# Balance condition for neglecting the case-to-board shunt

## Network, premises and conventions

A package is described by three temperature nodes: the junction J, the case C (the top face) and the board node B (the underside of the package). Each of C and B is connected to the ambient A. Four branch resistances and one conductance join the nodes:

- $a \equiv R_{JC}$, junction to case;
- $b \equiv R_{JB}$, junction to board;
- $u \equiv R_{CA}$, case to ambient;
- $v \equiv R_{BA}$, board to ambient;
- $G \ge 0$, the shunt conductance directly from case to board.

The premises are as follows.

1. The state is steady, and all branch values are positive, finite and independent of temperature.
2. The whole power $P>0$ is released at J.
3. C and B each have a single temperature, and no heat paths exist besides the five listed.
4. Both $u$ and $v$ end at the same ambient temperature $T_A$.

Temperatures are measured from ambient: $\tau_J = T_J - T_A$, and likewise $\tau_C$ and $\tau_B$. The junction-to-ambient resistance is $\theta_{JA} = \tau_J/P$. The shunt heat flow $q$ is counted positive from case to board, so

$$q = G(\tau_C-\tau_B). \tag{1}$$

The two-resistor model keeps $a$ and $b$ and sets $G=0$. Its result is called $\theta_0$. In the comparison between $\theta_{JA}$ and $\theta_0$, the four resistances $a,b,u,v$ are held fixed while $G$ changes.

The claim to be proved has two parts. If

$$\frac{R_{JC}}{R_{CA}}=\frac{R_{JB}}{R_{BA}}, \tag{2}$$

then $q=0$ and $\theta_{JA}=\theta_0$ for every $G$. If (2) fails, then $\theta_{JA}<\theta_0$ for every $G>0$.

## Step 1: the division of heat at the junction

Let $X$ be the heat flow from J to C. Conservation at J gives $P-X$ from J to B. Conservation at C and at B then gives the flows to ambient:

$$\text{C to A: } X-q, \qquad \text{B to A: } P-X+q .$$

The junction temperature can be found by adding temperature drops along either side of the network:

$$\tau_J = aX+u(X-q), \qquad \tau_J = b(P-X)+v(P-X+q). \tag{3}$$

Equating the two expressions and collecting $X$ gives

$$(a+b+u+v)\,X = (b+v)P+(u+v)q .$$

With $S \equiv a+b+u+v$,

$$X=\frac{(b+v)P+(u+v)q}{S}. \tag{4}$$

## Step 2: the junction temperature in terms of the shunt heat

Substitute (4) into the first expression of (3):

$$\tau_J=(a+u)X-uq=\frac{(a+u)(b+v)}{S}P+\frac{(a+u)(u+v)-uS}{S}\,q .$$

The numerator multiplying $q$ expands to

$$au+av+u^2+uv-(au+bu+u^2+uv)=av-bu .$$

Define

$$\theta_0=\frac{(a+u)(b+v)}{S}, \qquad \delta=\frac{bu-av}{S}. \tag{5}$$

Then

$$\tau_J=\theta_0P-\delta\,q . \tag{6}$$

For $G=0$ the shunt heat is zero, which identifies $\theta_0$ as the two-resistor value: the series pairs $a+u$ and $b+v$ in parallel.

## Step 3: the shunt heat

The case and board temperatures follow from the flows to ambient:

$$\tau_C-\tau_B=u(X-q)-v(P-X+q)=(u+v)X-vP-(u+v)q .$$

Insert (4). The coefficient of $P$ is

$$\frac{(u+v)(b+v)-vS}{S}=\frac{bu-av}{S}=\delta ,$$

because the terms $uv$, $bv$ and $v^2$ cancel. The coefficient of $q$ is

$$\frac{(u+v)^2-(u+v)S}{S}=-\frac{(a+b)(u+v)}{S}.$$

With

$$R_t=\frac{(a+b)(u+v)}{S}, \tag{7}$$

the temperature difference is

$$\tau_C-\tau_B=\delta P-R_t\,q . \tag{8}$$

Thus $\delta$ is the case-to-board temperature difference per unit power before the shunt is attached. The resistance $R_t$ measures how far each unit of shunt heat reduces that difference.

Combining (1) and (8) gives $q=G\delta P-GR_tq$. Since $1+GR_t>0$, this has one solution:

$$q=\frac{G\,\delta}{1+GR_t}\,P . \tag{9}$$

## Step 4: the balance condition and the sign of the error

Insert (9) into (6) and divide by $P$:

$$\boxed{\;\theta_{JA}(G)=\theta_0-\frac{G\,\delta^2}{1+GR_t}\;} \tag{10}$$

Both parts of the claim can now be read off.

**At balance.** Because $S>0$, the condition $\delta=0$ means $bu=av$. Dividing $bu=av$ by the positive product $uv$ gives $b/v=a/u$, which is condition (2). 

Equation (9) then gives $q=0$, and (10) gives $\theta_{JA}=\theta_0$, for every $G$.

**Away from balance.** If (2) fails, then $\delta\neq0$ and $\delta^2>0$. For every $G>0$ the subtracted term in (10) is positive, so $\theta_{JA}<\theta_0$. Differentiation gives

$$\frac{\mathrm{d}\theta_{JA}}{\mathrm{d}G}=-\frac{\delta^2}{(1+GR_t)^2}<0, \tag{11}$$

so a larger shunt conductance lowers $\theta_{JA}$ further.

The direction of the shunt heat depends on the sign of $\delta$, but the change in $\theta_{JA}$ does not. If the case would be hotter than the board, heat moves from case to board. If the board would be hotter, it moves the other way. Either transfer lowers the junction temperature, because the same $\delta$ appears in (6) and in (9).

## Direct check at balance

Let $\lambda=u/a=v/b$. Then $b+v=b(1+\lambda)$ and $S=(a+b)(1+\lambda)$. With $q=0$, equation (4) gives

$$X=\frac{b}{a+b}P, \qquad P-X=\frac{a}{a+b}P .$$

The two outer temperatures are therefore

$$\tau_C=\lambda aX=\lambda\frac{ab}{a+b}P, \qquad \tau_B=\lambda b(P-X)=\lambda\frac{ab}{a+b}P .$$

They are equal, so a conductance between them carries no heat. The junction resistance is

$$\theta_{JA}=(1+\lambda)\frac{ab}{a+b}. \tag{12}$$

## A bound that does not require the shunt value

For $G>0$ the reduction in (10) can be written as $\delta^2/(R_t+1/G)$. Since $1/G>0$,

$$0\le\theta_0-\theta_{JA}<\frac{\delta^2}{R_t}
\quad\text{if }\delta\ne0. \tag{13}$$

The upper bound is approached as $G\to\infty$. In that limit C and B share one temperature, and the network becomes two parallel pairs in series:

$$\theta_\infty=\frac{ab}{a+b}+\frac{uv}{u+v}=\theta_0-\frac{\delta^2}{R_t}. \tag{14}$$

The largest possible error of the two-resistor value is thus known from $a,b,u,v$ alone.

## Two premises that matter

**Common ambient.** Suppose that the ambient at the case is hotter by $\Delta$ than the ambient at the board, and measure temperatures from the board ambient. With $q=0$, equality of the two expressions for the junction temperature reads

$$\Delta+(a+u)X=(b+v)(P-X), \qquad X=\frac{(b+v)P-\Delta}{S}.$$

Hence

$$\tau_C-\tau_B=\Delta+(u+v)X-vP=\delta P+\frac{a+b}{S}\Delta . \tag{15}$$

At $\delta=0$ and $\Delta\neq0$ this difference is not zero. It contradicts $q=0$ when $G>0$, so the shunt carries heat although (2) is met.

**Branch resistances.** In (2), $a$ and $b$ are the resistances of single branches. Consider instead a test in which the case is held at a fixed temperature and the board node is insulated from its surroundings. Heat then reaches the case through $a$ and, in parallel, through $b$ followed by the shunt. The test returns

$$a'=\frac{a(b+1/G)}{a+b+1/G}=a\,\frac{1+Gb}{1+G(a+b)}<a . \tag{16}$$

Exchanging case and board gives

$$b'=b\,\frac{1+Ga}{1+G(a+b)}<b . \tag{17}$$

The two-resistor value rises with each internal resistance, since

$$\frac{\partial\theta_0}{\partial a}=\frac{(b+v)^2}{S^2}>0, \qquad
\frac{\partial\theta_0}{\partial b}=\frac{(a+u)^2}{S^2}>0 .$$

A two-resistor model built from $a'$ and $b'$ therefore gives less than $\theta_0$. If the branch values satisfy (2), it underestimates the true $\theta_{JA}$, because each test value includes a parallel path through the shunt, and the shunt carries no heat at balance.

## Illustration: a moulded BGA

Take a model package with a square body and a centred square die, mounted face up on a laminate. All its dimensions and thermal parameters are assumed. The body side is 15 mm and the die side is 7 mm. The mould reaches 0.8 mm above the laminate, the die is 0.3 mm thick, and the attach layer has no thickness. The laminate is 0.3 mm thick. The mould conductivity is 0.9 W/(m K), and the laminate conductivity outside the die area is 0.5 W/(m K).

The mould above the die forms the junction-to-case branch, treated as a one-dimensional column:

$$R_{JC}=\frac{t_m-t_d}{k_mL_d^2},$$

which gives 11.3 K/W. Here $t_m$ and $t_d$ are the mould height and die thickness, $k_m$ is the mould conductivity and $L_d$ is the die side.

The mould around the die, in series with the laminate beneath it, forms the shunt. With body side $L_p$, laminate thickness $t_s$ and laminate conductivity $k_s$,

$$G=\frac{L_p^2-L_d^2}{t_m/k_m+t_s/k_s}.$$

The shunt resistance $1/G$ is 8.46 K/W, which is lower than $R_{JC}$. Lateral flow between the die and the surrounding mould is excluded by premise 3.

The remaining assumed branches are $R_{JB}$ = 6 K/W and $R_{BA}$ = 20 K/W. The power is 2 W. Three case-side conditions are compared:

- a bare case with an assumed heat-transfer coefficient $h$ of 15 W/(m² K), for which $R_{CA}=1/(hL_p^2)$;
- a case resistance chosen for balance, $R_{CA}=R_{JC}R_{BA}/R_{JB}$;
- a heat sink with an assumed $R_{CA}$ of 10 K/W.

Equations (5), (7), (9) and (10) give the following values.

| Case side | $R_{CA}$ (K/W) | $\theta_0$ (K/W) | $q$ (W) | $\theta_{JA}$ (K/W) |
|---|---|---|---|---|
| Bare | 296 | 24.0 | 0.373 | 23.1 |
| Balanced | 37.8 | 17.0 | 0 | 17.0 |
| Heat sink | 10 | 11.7 | −0.362 | 11.1 |

With the bare case, heat passes through the surrounding mould from case to board. The two-resistor model overestimates $\theta_{JA}$ by 0.868 K/W, or the junction temperature by 1.74 K. The bound (13) for this condition is 1.31 K/W.

With the heat sink, $q$ is negative: heat passes from board to case. The shunt again lowers $\theta_{JA}$, here by 0.638 K/W. At balance the surrounding mould carries no heat, even though its path has a lower resistance than the junction-to-case branch.

The error of the two-resistor value falls to zero at the balanced $R_{CA}$ of 37.8 K/W and rises on both sides of it, for the shunt of this package as well as in the limit $G\to\infty$, which is the bound (13). The plot shows $\theta_0-\theta_{JA}$ against $R_{CA}$, with $R_{JC}$ = 11.3 K/W, $R_{JB}$ = 6 K/W and $R_{BA}$ = 20 K/W held fixed, and with $1/G$ = 8.46 K/W for the package.

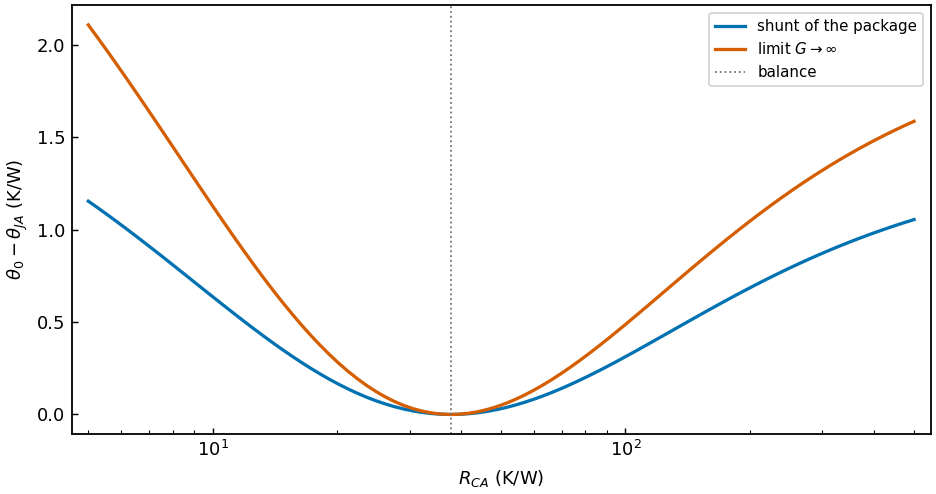

The balanced condition also shows the effect of the test values (16) and (17). They are 6.35 K/W and 4.60 K/W for this package. Used in a two-resistor model, they give 15.8 K/W in place of the network's 17.0 K/W.